# Width of the ferromagnetic window at weaker Hund coupling

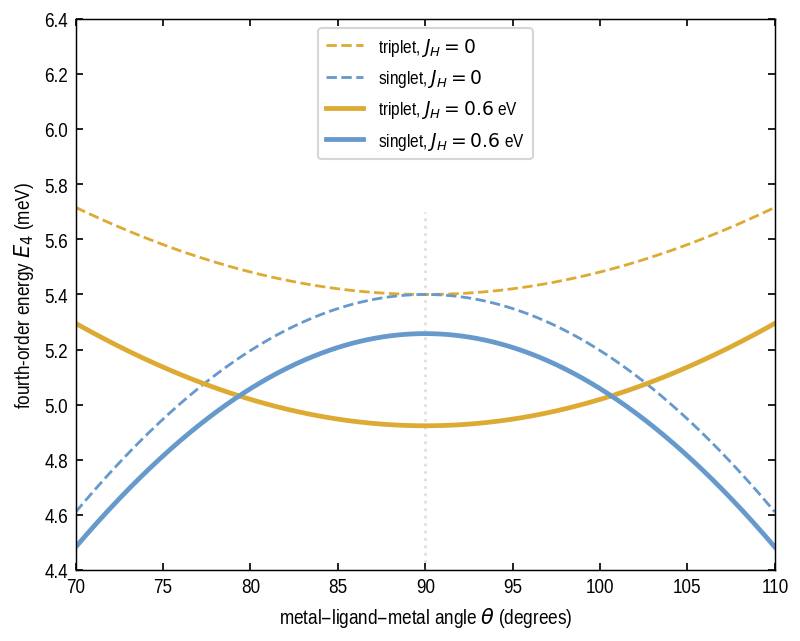

Fourth-order energies for two holes on two metal sites bridged by one ligand. It's a four-orbital model with round parameters, not a compound. Second order is the same for both spins, so the blue–yellow separation is the whole coupling at this order.

The dashed curves only touch at the dotted line. The solid ones cross on either side of it, and between the crossings the triplet is lower: ferromagnetic coupling.

My guess is that the ligand Hund coupling $J_H$ just slides yellow down relative to blue, by nearly the same amount at every angle, while the bending is already there in the dashed pair. Check the slide at two places:

- at 90°, the solid curves are 0.33 meV apart, where the dashed ones coincide;
- at 70°, yellow drops by 0.42 meV and blue by 0.13 meV, a relative slide of 0.29 meV.

Close enough to rigid. Now predict the crossing without using it. The dashed separation grows as $\cos^2\theta$, so nearly as $\delta^2$, with $\delta$ the distance from 90°. At $\delta=20^\circ$ it is $5.72-4.61=1.11$ meV. It cancels the slide when

$$\delta \approx 20^\circ\sqrt{\frac{0.33}{1.11}} \approx 10.9^\circ .$$

Read the solid crossing on the left and measure its distance from the dotted line: it agrees to within half a degree.

So what would $J_H=0.15$ eV give, a quarter of the value drawn? The slide comes from virtual states with both holes on the ligand, where at 90° the triplet pair is cheaper than the singlet pair by $2J_H$. For small $J_H$ the slide is therefore proportional to $J_H$, and a quarter of the coupling gives about a quarter of the slide. But the slide has to be matched by a parabola, so $\delta\propto\sqrt{J_H}$. **Take the distance just measured and halve it.** That is the new crossing, with no new curve needed.

The full fourth-order expression puts it at 95.0° on the right-hand side. The halved distance lands slightly outside that, as it should: the triplet's energy denominator also shrinks as $J_H$ grows, so the slide at 0.6 eV is a little more than four times the one at 0.15 eV.

Worth remembering for the next parameter scan: cutting $J_H$ by four costs about three quarters of the ferromagnetic coupling at 90°, but only about half of the angular window.

The square root belongs to this cluster. Direct metal–metal hopping and exchange between a metal hole and a ligand hole are left out, and with a coupling this small at 90°, either could move the crossings by several degrees.